## The density equation and the generalised two-body exponential

**Conventions.** The orbital basis is a finite orthonormal set of spin orbitals, and $p^\dagger$, $p$ create and annihilate an electron in spin orbital $p$. The electron number is fixed at $N\ge 2$. The Hamiltonian is Hermitian and contains at most two-body terms,

$$H=\sum_{pr}h_{pr}\,p^\dagger r+\tfrac12\sum_{pqrs}\langle pq|rs\rangle\,p^\dagger q^\dagger s\,r .$$

A *two-body operator* is any linear combination of the strings $p^\dagger q^\dagger s\,r$ with complex coefficients. States are normalised unless stated otherwise. The imaginary time $\tau$ is measured in inverse energy.

### Problem 1. The Hamiltonian as a pure two-body operator

Show that on $N$-electron states both $H$ and the unit operator are two-body operators, and give their coefficients.

**Solution.** Let $\hat N=\sum_q q^\dagger q$. Since $r$ removes one electron, $\hat N r=r(\hat N-1)$. Therefore

$$\sum_q p^\dagger q^\dagger q\,r=p^\dagger\hat N r=p^\dagger r\,(\hat N-1).$$

On $N$ electrons the last factor is $N-1$, which is nonzero because $N\ge2$. Division by it turns the one-body part of $H$ into two-body strings:

$$H=\sum_{pqrs}K_{pqrs}\,p^\dagger q^\dagger s\,r,\qquad K_{pqrs}=\frac{h_{pr}\delta_{qs}}{N-1}+\tfrac12\langle pq|rs\rangle .$$

Setting $r=p$ in the first identity and summing over $p$ gives $\sum_{pq}p^\dagger q^\dagger q\,p=\hat N(\hat N-1)$. The unit operator therefore has the coefficients

$$J_{pqrs}=\frac{\delta_{pr}\delta_{qs}}{N(N-1)} .$$

### Problem 2. Nakatsuji's theorem

Let $\Psi$ be an $N$-electron state and $E$ a number. Prove that

$$\langle\Psi|p^\dagger q^\dagger s\,r\,(H-E)|\Psi\rangle=0\quad\text{for all }p,q,r,s \tag{1}$$

holds if and only if $H\Psi=E\Psi$.

**Solution.** If $H\Psi=E\Psi$, the vector $(H-E)\Psi$ vanishes, and so does every element in (1).

Conversely, assume (1). Multiply by $J_{pqrs}$ and sum. By Problem 1 the strings add up to the unit operator, so

$$\langle\Psi|(H-E)|\Psi\rangle=0,\qquad E=\langle\Psi|H|\Psi\rangle ,$$

and $E$ is real. Now multiply (1) by $K_{pqrs}$ and sum. The strings add up to $H$, so $\langle\Psi|H(H-E)|\Psi\rangle=0$. Subtracting $E$ times the previous equation gives

$$\langle\Psi|(H-E)^2|\Psi\rangle=\|(H-E)\Psi\|^2=0 .$$

A vector of zero norm is zero, hence $H\Psi=E\Psi$. Both contractions enter the proof: the first fixes $E$ as the mean energy, and the second then makes the variance vanish. The theorem selects eigenstates of any energy, not the ground state in particular.

### Problem 3. A two-body exponential acting on a trial state

Let $\Psi$ have mean energy $E$, and let $S$ be a two-body operator. Define

$$E[S]=\frac{\langle\Psi|e^{S^\dagger}He^{S}|\Psi\rangle}{\langle\Psi|e^{S^\dagger}e^{S}|\Psi\rangle}.$$

Show that $E[S]$ is stationary at $S=0$ for all two-body $S$ if and only if $\Psi$ is an eigenstate. Find the slope for $S=-\epsilon H$.

**Solution.** To first order in $S$, the numerator changes by $\langle S^\dagger H+HS\rangle$ and the denominator by $\langle S^\dagger+S\rangle$. Hence

$$\delta E=\langle S^\dagger(H-E)\rangle+\langle(H-E)S\rangle=2\,\mathrm{Re}\,\langle\Psi|S^\dagger(H-E)|\Psi\rangle. \tag{2}$$

Let $X=p^\dagger q^\dagger s\,r$ and choose $S=\lambda X^\dagger$. The adjoint $X^\dagger=r^\dagger s^\dagger q\,p$ is again a two-body string, so this choice is allowed. Real $\lambda$ in (2) tests the real part of $\langle X(H-E)\rangle$, and imaginary $\lambda$ tests its imaginary part. Stationarity for all $S$ is therefore equivalent to (1), and by Problem 2 to $\Psi$ being an eigenstate.

For $S=-\epsilon H$ with real $\epsilon$, equation (2) gives

$$\frac{dE}{d\epsilon}\bigg|_{0}=-2\langle H(H-E)\rangle=-2\sigma^2,\qquad \sigma^2=\langle(H-E)^2\rangle .$$

Every state that is not an eigenstate is thus lowered in energy by a further factor $e^{-\epsilon H}$ with small positive $\epsilon$.

If $\Psi$ is itself proportional to $e^{T}\Phi$, the new factor stands to the left, as $e^{S}e^{T}\Phi$. The two factors merge into $e^{S+T}$ when $S$ and $T$ commute. This condition is met when both are multiples of $H$, so successive steps $e^{-\epsilon H}$ combine into one two-body exponential.

### Problem 4. Convergence and amplitudes of the merged exponential

Let $\Phi$ be a normalised $N$-electron reference, and expand it as $\Phi=\sum_k c_k\Psi_k$. Here $\Psi_k$ is the normalised component of $\Phi$ in the eigenspace of energy $E_k$, and only energies with $c_k\ne0$ are listed, in ascending order. Assume that $E_0$ is the ground-state energy and that the list has at least two members. Define

$$T(\tau)=-\tau(H-E_0),\qquad G=E_1-E_0 .$$

Find the error of $e^{T(\tau)}\Phi$ as an approximation to the ground state, and a lower bound for the coefficients of $T(\tau)$.

**Solution.** By Problem 1, $T(\tau)$ is a two-body operator on $N$-electron states, with one choice of coefficients being $-\tau(K_{pqrs}-E_0J_{pqrs})$. It acts on the expansion as

$$\frac{e^{T(\tau)}\Phi}{c_0}=\Psi_0+\sum_{k\ge1}\frac{c_k}{c_0}\,e^{-\tau(E_k-E_0)}\,\Psi_k .$$

The components are orthogonal and $E_k-E_0\ge G$ for $k\ge1$. The norm of the error therefore obeys

$$\left|\frac{c_1}{c_0}\right|e^{-\tau G}\;\le\;\left\|\frac{e^{T(\tau)}\Phi}{c_0}-\Psi_0\right\|\;\le\;\frac{\sqrt{1-|c_0|^2}}{|c_0|}\,e^{-\tau G}. \tag{3}$$

The state error is of order $e^{-\tau G}$. The upper bound tends to zero, and the lower bound is positive at each finite $\tau$. The energy error is

$$E(\tau)-E_0=\frac{\sum_{k\ge1}|c_k|^2(E_k-E_0)e^{-2\tau(E_k-E_0)}}{|c_0|^2+\sum_{k\ge1}|c_k|^2e^{-2\tau(E_k-E_0)}},$$

$$\lim_{\tau\to\infty}e^{2\tau G}\,[E(\tau)-E_0]=G\left|\frac{c_1}{c_0}\right|^2 ,$$

so it decays with twice the exponent. The gap $G$ runs to the lowest excited level *contained in the reference*. Levels orthogonal to $\Phi$ do not enter.

For the coefficients, write $T(\tau)=\sum k_{pqrs}\,p^\dagger q^\dagger s\,r$ in any way that reproduces it on $N$-electron states. Each creation or annihilation operator has operator norm 1, so each string has norm at most 1. The eigenvalue of $T(\tau)$ with the largest modulus is $-\tau(E_{\max}-E_0)$, where $E_{\max}$ is the highest $N$-electron energy. The triangle inequality gives

$$\sum_{pqrs}|k_{pqrs}|\;\ge\;\tau\,(E_{\max}-E_0). \tag{4}$$

The right side grows linearly in $\tau$. The family $e^{T(\tau)}\Phi$ therefore approaches the ground state while its amplitudes grow without bound.

### Problem 5. The Hubbard dimer

Two tunnel-coupled donor sites in a doped semiconductor are modelled by one orbital each, two electrons, a hopping $t>0$ and an on-site repulsion $U>0$:

$$H=-t\sum_{\sigma}(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma})+U\sum_{i=1}^{2}n_{i\uparrow}n_{i\downarrow}.$$

Let $a_\sigma=(c_{1\sigma}+c_{2\sigma})/\sqrt2$ and $b_\sigma=(c_{1\sigma}-c_{2\sigma})/\sqrt2$. The reference is $|A\rangle=a_\uparrow^\dagger a_\downarrow^\dagger|\mathrm{vac}\rangle$, and $|B\rangle=b_\uparrow^\dagger b_\downarrow^\dagger|\mathrm{vac}\rangle$ is the doubly excited determinant. Find the spectrum, the gap $G$ that governs the projection, and the form that (1) takes for the string $X=a_\uparrow^\dagger a_\downarrow^\dagger b_\downarrow b_\uparrow$.

**Solution.** Define the ionic and covalent states

$$|I\rangle=\frac{c_{1\uparrow}^\dagger c_{1\downarrow}^\dagger+c_{2\uparrow}^\dagger c_{2\downarrow}^\dagger}{\sqrt2}|\mathrm{vac}\rangle,\qquad |C\rangle=\frac{c_{1\uparrow}^\dagger c_{2\downarrow}^\dagger+c_{2\uparrow}^\dagger c_{1\downarrow}^\dagger}{\sqrt2}|\mathrm{vac}\rangle .$$

Direct action of $H$ gives $H|I\rangle=U|I\rangle-2t|C\rangle$ and $H|C\rangle=-2t|I\rangle$. Expanding the orbitals gives $|A\rangle=(|I\rangle+|C\rangle)/\sqrt2$ and $|B\rangle=(|I\rangle-|C\rangle)/\sqrt2$. In the basis $(A,B)$, which $H$ does not leave,

$$H=\frac U2+M,\qquad M=\begin{pmatrix}-2t&U/2\\U/2&2t\end{pmatrix},\qquad M^2=\Delta^2,\quad \Delta=\sqrt{4t^2+\tfrac{U^2}{4}} .$$

The two energies are $E_0=U/2-\Delta$ and $E_+=U/2+\Delta$. The remaining four states of the six-dimensional two-electron space are three triplet states at energy 0, where hopping contributions cancel and no site is doubly occupied, and the odd ionic singlet at energy $U$, on which hopping cancels.

Since $\Delta>U/2$, the order is $E_0<0<U<E_+$. The triplet is the first excited level of the dimer, at a distance $\Delta-U/2$ from the ground state. It is orthogonal to $A$ and $B$, as is the odd singlet. The gap in (3) is therefore

$$G=E_+-E_0=2\Delta .$$

Now take the unnormalised state $A+cB$ with real $c$. Its mean energy is

$$E=\frac U2+\frac{-2t+Uc+2tc^2}{1+c^2}.$$

The string $X$ maps $B$ to $A$ and annihilates $A$. The element in (1) is thus the $B$ component of $(H-E)(A+cB)$ divided by $1+c^2$:

$$\langle X(H-E)\rangle=\frac{\tfrac U2(1-c^2)+4tc}{(1+c^2)^2}. \tag{5}$$

It vanishes at $c=(2t\mp\Delta)/(U/2)$. The upper sign is the ground state, whose coefficient can be written with $\Delta^2-4t^2=U^2/4$ as

$$c_\infty=-\frac{U/2}{\Delta+2t},$$

and the lower sign is the eigenstate at $E_+$. As Problem 2 requires, the condition selects eigenstates and does not distinguish the lower from the upper one.

### Problem 6. Imaginary-time projection of the dimer

Find $e^{-\tau(H-E_0)}|A\rangle$ in closed form. For the assumed model parameters $t=$ 1 meV and $U=$ 6 meV, tabulate the projection. Find the time at which the energy error has fallen to $\delta=$ 0.001 meV, and compare the amplitudes with those of a single pair excitation.

**Solution.** Because $M^2=\Delta^2$, the exponential series sums to

$$e^{-\tau M}=\cosh(\Delta\tau)-\frac{M}{\Delta}\sinh(\Delta\tau).$$

Acting on $A$ and dividing by the coefficient of $A$ gives a state proportional to $A+c(\tau)B$ with

$$c(\tau)=-\frac{(U/2)\tanh(\Delta\tau)}{\Delta+2t\tanh(\Delta\tau)}\;\longrightarrow\;c_\infty\quad(\tau\to\infty).$$

For the errors, use the eigenvectors $\Psi_0\propto A+c_\infty B$ and $\Psi_+\propto -c_\infty A+B$, which have equal norms. Then $A\propto\Psi_0-c_\infty\Psi_+$ after normalisation, and the projected state is proportional to $\Psi_0+\rho\,\Psi_+$ with

$$\rho(\tau)=|c_\infty|\,e^{-2\Delta\tau},\qquad E(\tau)-E_0=\frac{2\Delta\,\rho^2}{1+\rho^2}. \tag{6}$$

The exponent $T(\tau)=-\tau(H-E_0)$ contains the pair excitation $X^\dagger=b_\uparrow^\dagger b_\downarrow^\dagger a_\downarrow a_\uparrow$. For two electrons this string is the matrix unit $|B\rangle\langle A|$, so its coefficient is $\langle B|T(\tau)|A\rangle=-\tau U/2$.

The parameters give $\Delta=$ 3.61 meV, $E_0=$ −0.606 meV and $G=$ 7.21 meV. The distance to the triplet, which plays no part in the decay, is 0.606 meV.

| $\tau$ (1/meV) | $\rho(\tau)$ | $E(\tau)-E_0$ (meV) | $c(\tau)$ | $-\tau U/2$ |
|---|---|---|---|---|
| 0.25 | 0.0882 | 0.0557 | −0.427 | −0.750 |
| 0.5 | 0.0145 | 0.00152 | −0.517 | −1.50 |
| 1 | 3.95 × 10⁻⁴ | 1.13 × 10⁻⁶ | −0.535 | −3 |

Setting the energy error in (6) equal to $\delta$ gives $\rho^2=\delta/(2\Delta-\delta)$, and hence

$$\tau_\delta=\frac{1}{4\Delta}\ln\frac{c_\infty^2\,(2\Delta-\delta)}{\delta}.$$

For the stated $\delta$ this is $\tau_\delta=$ 0.529 per meV. The pair coefficient in the exponent is then −1.59, and by (4) the absolute values of all coefficients sum to at least $2\Delta\tau_\delta=$ 3.82. As $\delta\to0$, $\tau_\delta$ grows logarithmically without bound, and these amplitudes grow with it.

The plot below compares the coefficient $c(\tau)$ of $B$ in the projected state with the pair coefficient $-\tau U/2$ in the exponent, for $t=$ 1 meV and $U=$ 6 meV. The two start out together, but $c(\tau)$ levels off at $c_\infty$ while the coefficient in the exponent keeps growing linearly in magnitude. At $\tau_\delta$, where the energy error has fallen to $\delta=$ 0.001 meV, $c(\tau)$ is already close to its limit.

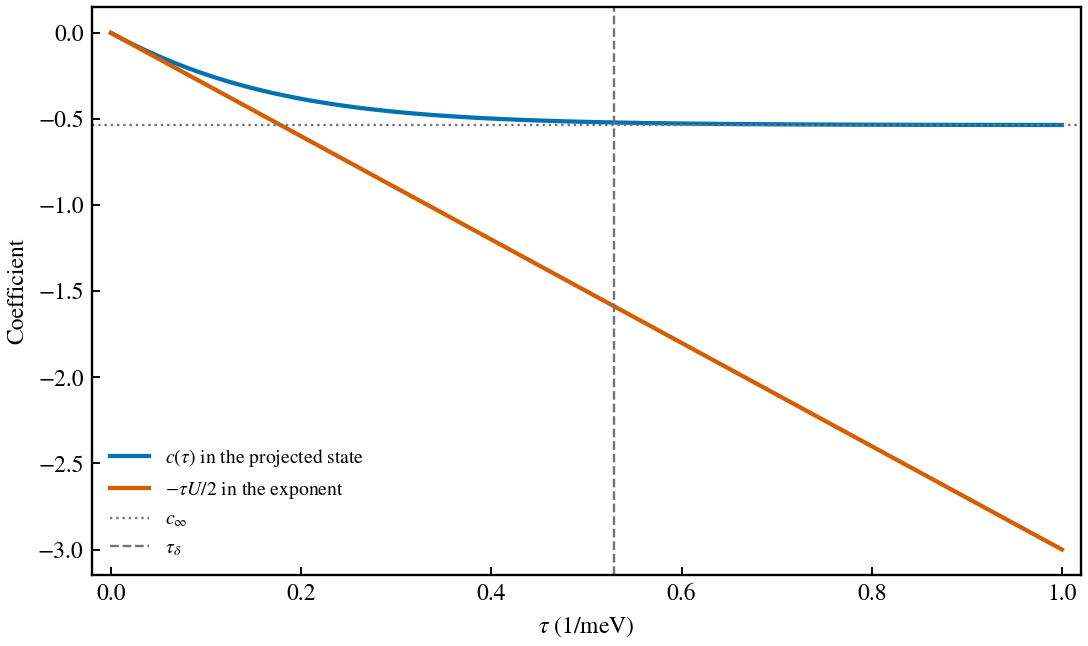

A different two-body exponent reaches the same ground state with a finite amplitude. Since $X^\dagger A=B$ and $X^\dagger B=0$, the series of the exponential ends after its linear term:

$$e^{c_\infty X^\dagger}|A\rangle=|A\rangle+c_\infty|B\rangle\;\propto\;|\Psi_0\rangle,\qquad c_\infty=\;$$ −0.535.

Its modulus is below 1 for all $t,U>0$, because $U/2<\Delta$. The two exponentials have different generators: $T(\tau)$ also contains de-excitations and diagonal terms, whereas $c_\infty X^\dagger$ contains one excitation. In the dimer, the unbounded amplitudes are thus a property of the path $-\tau(H-E_0)$ and not of the ground state, which a two-body exponential with a finite amplitude represents without error.